\section{Optimum line fraction of fins against capillary pull-in}

At a fixed pitch, a wider fin is stiffer but leaves a narrower gap. The narrower gap raises the capillary pressure and shortens the distance over which two fins can bend before they touch. This tutorial derives the fin width that permits the greatest height, and the way in which that height changes with pitch.

\subsection{Premises and conventions}

Parallel fins of width $w$ and height $H$ stand at pitch
\begin{equation}
p=w+s ,
\end{equation}
where $s$ is the gap between straight fins. The coordinate $z$ runs up from the base, $y$ runs across a fin from its mid-plane, and $x$ runs along it. The derivation uses these premises:
\begin{enumerate}
\item Every second gap is filled with liquid to the top of the fins, and the gaps between the filled ones hold gas. Each fin therefore has one wet face and one dry face.
\item The contact angle is zero. The surface tension is $\gamma$, and the weight of the liquid is left out.
\item The liquid can leave along the trench, so its contact lines stay at the tops of the fins while the gap narrows.
\item The fins are long, uniform along $x$ and clamped at the base. They bend as thin, linearly elastic plates with small slopes, and their own stress is zero before wetting.
\item The lateral load is the pressure difference between the two faces. The axial pull of the contact line and its moment are left out.
\item The motion is slow, so inertia and viscous pressure are left out. The fin passes through the shapes that a uniform pressure gives.
\end{enumerate}
The pull-in height $H_c$ is defined as the greatest height at which the two fins beside a filled gap can rest without touching.

\subsection{Step 1: the capillary pressure}

Let $g$ be the width of a filled gap at its top. For a unit length of trench, the two contact lines pull the meniscus upward with a total force $2\gamma$, because at zero contact angle the surface meets both walls vertically. The gas pressure exceeds the liquid pressure by $\Delta P$, which pushes the meniscus down with the force $\Delta P\,g$. Equilibrium gives
\begin{equation}
\Delta P=\frac{2\gamma}{g}.
\end{equation}
Without weight, the liquid pressure is the same at every depth. Each fin thus carries a uniform load $\Delta P$ per unit area, directed from its dry face towards the liquid.

By mirror symmetry, the two fins beside a filled gap bend towards each other by the same amount. If the top of each moves by $\delta$, the gap at the top is $g=s-2\delta$, and
\begin{equation}
\Delta P(\delta)=\frac{2\gamma}{s-2\delta}.
\label{eq:load}
\end{equation}
The load grows as the fins approach each other.

\subsection{Step 2: the bending stiffness}

Take a cubic crystal whose cube axes lie along $x$, $y$ and $z$. A long fin cannot change its length along $x$, so $\varepsilon_{xx}=0$. In a thin plate the stress across the thickness vanishes:
\begin{equation}
\sigma_{yy}=C_{11}\varepsilon_{yy}+C_{12}\varepsilon_{zz}=0
\quad\Rightarrow\quad
\varepsilon_{yy}=-\frac{C_{12}}{C_{11}}\,\varepsilon_{zz}.
\end{equation}
Inserting this in the stress along the height gives
\begin{equation}
\sigma_{zz}=C_{11}\varepsilon_{zz}+C_{12}\varepsilon_{yy}
=E'\varepsilon_{zz},\qquad
E'=C_{11}-\frac{C_{12}^2}{C_{11}}.
\label{eq:modulus}
\end{equation}

Let $u(z)$ be the deflection. Bending strains a layer at distance $y$ from the mid-plane by $\varepsilon_{zz}=-y\,u''$. The bending moment per unit length of fin has the magnitude
\begin{equation}
M=E'u''\int_{-w/2}^{w/2}y^2\,dy=D\,u'',\qquad
D=\frac{E'w^3}{12}.
\label{eq:rigidity}
\end{equation}
The cube of the width enters here.

\subsection{Step 3: the deflection of the top}

A uniform pressure $q$ bends the fin according to
\begin{equation}
D\,u''''=q,\qquad u(0)=u'(0)=0,\qquad u''(H)=u'''(H)=0 .
\end{equation}
The first two boundary conditions state that the base is clamped. The last two state that no moment and no lateral force act on the top edge. Integrating four times and applying the conditions gives
\begin{equation}
u(z)=\frac{q}{24D}\,z^2\left(z^2-4Hz+6H^2\right).
\end{equation}
At $z=H$ the bracket equals $3H^2$, so
\begin{equation}
\delta=u(H)=\frac{qH^4}{8D}.
\label{eq:tip}
\end{equation}
The slope at the top follows from the same solution:
\begin{equation}
u'(H)=\frac{qH^3}{6D}=\frac{4\delta}{3H}.
\label{eq:slope}
\end{equation}

\subsection{Step 4: the limit of equilibrium}

Setting $q=\Delta P(\delta)$ from \eqref{eq:load} in \eqref{eq:tip} and using \eqref{eq:rigidity} for $D$ gives
\begin{equation}
\delta\,(s-2\delta)=\frac{\gamma H^4}{4D}
=\frac{3\gamma H^4}{E'w^3}.
\label{eq:balance}
\end{equation}
The left side is a parabola in $\delta$. It vanishes at $\delta=0$ and at contact, $\delta=s/2$. Its derivative, $s-4\delta$, vanishes at
\begin{equation}
\delta_c=\frac{s}{4},
\end{equation}
where the left side has its greatest value, $s^2/8$.

If the right side of \eqref{eq:balance} is smaller than $s^2/8$, there are two equilibrium deflections. A fin that starts straight moves to the smaller one and stops there, because up to that point the capillary pressure exceeds the pressure $8D\delta/H^4$ needed to hold the deflection. If the right side is larger than $s^2/8$, the capillary pressure exceeds the holding pressure at every opening, and the fins move until they touch. The boundary between the two cases is
\begin{equation}
\frac{3\gamma H_c^4}{E'w^3}=\frac{s^2}{8}
\quad\Rightarrow\quad
H_c=\left(\frac{E'w^3s^2}{24\,\gamma}\right)^{1/4}.
\label{eq:height}
\end{equation}
One power of $s$ comes from the capillary pressure, and the other comes from the distance the fins can travel.

\subsection{Step 5: the best width at fixed pitch}

Define the line fraction $f=w/p$, with $0<f<1$. Then $w=fp$ and $s=(1-f)p$, and \eqref{eq:height} becomes
\begin{equation}
H_c=\left(\frac{E'p^5}{24\,\gamma}\right)^{1/4}
\left[f^3(1-f)^2\right]^{1/4}.
\label{eq:fraction}
\end{equation}
At fixed $p$, $E'$ and $\gamma$, the height is greatest where $\varphi(f)=f^3(1-f)^2$ is greatest. Its derivative is
\begin{equation}
\varphi'(f)=3f^2(1-f)^2-2f^3(1-f)=f^2(1-f)(3-5f).
\end{equation}
The factor $f^2(1-f)$ is positive throughout the interval. Hence $\varphi$ rises for $f<3/5$ and falls for $f>3/5$, and its maximum lies at
\begin{equation}
f^*=\frac35,\qquad w^*=\frac{3p}{5},\qquad s^*=\frac{2p}{5}.
\label{eq:optimum}
\end{equation}
The modulus and the surface tension do not enter this result. They set the height through the prefactor, which does not depend on $f$.

With $\varphi(3/5)=3^3\,2^2/5^5$, the greatest pull-in height is
\begin{equation}
H^*=\left(\frac{9\,E'p^5}{2\cdot5^5\,\gamma}\right)^{1/4}.
\label{eq:best}
\end{equation}

The curvature at the maximum gives the tolerance to a width error. From $\ln\varphi=3\ln f+2\ln(1-f)$,
\begin{equation}
\left.\frac{d^2\ln\varphi}{df^2}\right|_{3/5}
=-\frac{3}{(3/5)^2}-\frac{2}{(2/5)^2}=-\frac{125}{6}.
\end{equation}
Since $\ln H_c$ contains $\tfrac14\ln\varphi$, the expansion to second order is
\begin{equation}
\frac{H_c}{H^*}=1-\frac{125}{48}\left(f-\frac35\right)^2+\dots
\end{equation}
A small width error at fixed pitch therefore lowers the permitted height in proportion to the square of the error.

\subsection{Step 6: scaling with pitch}

Now hold $f$ fixed and change the pitch. Equation \eqref{eq:fraction} gives
\begin{equation}
H_c\propto p^{5/4}.
\end{equation}
Dividing \eqref{eq:fraction} by $w=fp$ gives the permitted aspect ratio:
\begin{equation}
\frac{H_c}{w}=\left(\frac{E'p}{24\,\gamma}\right)^{1/4}
\left[\frac{(1-f)^2}{f}\right]^{1/4}\propto p^{1/4}.
\label{eq:aspect}
\end{equation}
Halving the pitch multiplies the permitted height by 0.420 and the permitted aspect ratio by 0.841.

The last bracket in \eqref{eq:aspect} falls steadily as $f$ increases, because its numerator decreases and its denominator increases. The fraction $3/5$ thus maximizes the height, not the aspect ratio. At that fraction the aspect ratio is
\begin{equation}
\frac{H^*}{w^*}=\left(\frac{E'p}{90\,\gamma}\right)^{1/4}.
\end{equation}

\subsection{Numerical illustration: silicon fins at 27 nm pitch}

Consider silicon fins with cube axes along their length, thickness and height. The compiled bulk values $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018) are applied to the fins. A model liquid stands for isopropanol, with an assumed surface tension $\gamma=0.02$ N/m and the zero contact angle of the premises. The heights below are therefore results of this model.

Equation \eqref{eq:modulus} gives $E'=141$ GPa. The optimum from \eqref{eq:optimum} is a fin width of 16.2 nm and a gap of 10.8 nm. Equation \eqref{eq:best} then gives
\begin{equation}
H^*=110\ \text{nm},\qquad
\frac{H^*}{w^*}=6.78.
\end{equation}
At this limit each top has moved by $s^*/4=2.70$ nm. By \eqref{eq:slope} the slope there is 0.033, which is below $1/20$.

Equal lines and spaces, $f=1/2$, give a pull-in height of 107 nm. This is 2.5 percent below the optimum.

A process window follows if the fins must be 100 nm high. This target lies below $H^*$, and $\varphi$ rises on one side of its maximum and falls on the other. The condition $H_c=100$ nm therefore has two solutions:
\begin{equation}
w_1=11.0\ \text{nm},\qquad w_2=20.9\ \text{nm}.
\end{equation}
In the model, fins of the target height stay apart for widths between $w_1$ and $w_2$ at the fixed pitch, and the width $w^*=16.2$ nm gives the largest height margin.

The pull-in height has a single, broad maximum at $w^*$ and lies above the target of 100 nm only between $w_1$ and $w_2$. The curve shows $H_c$ from \eqref{eq:height} against the fin width $w$ for the silicon fins, with the pitch held at 27 nm and the surface tension at 0.02 N/m.

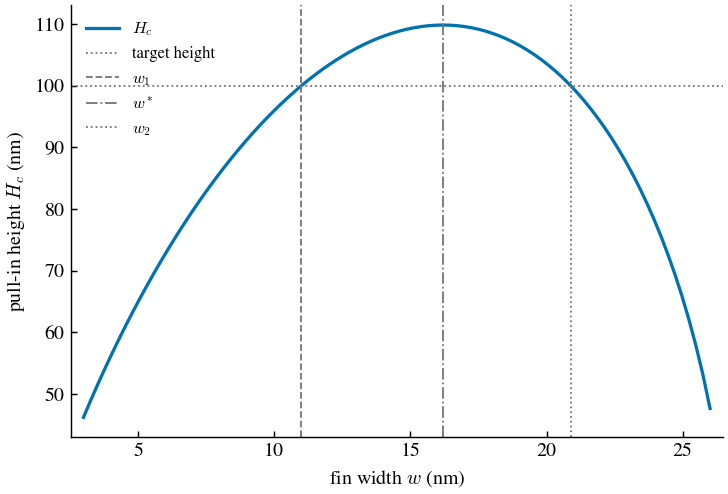

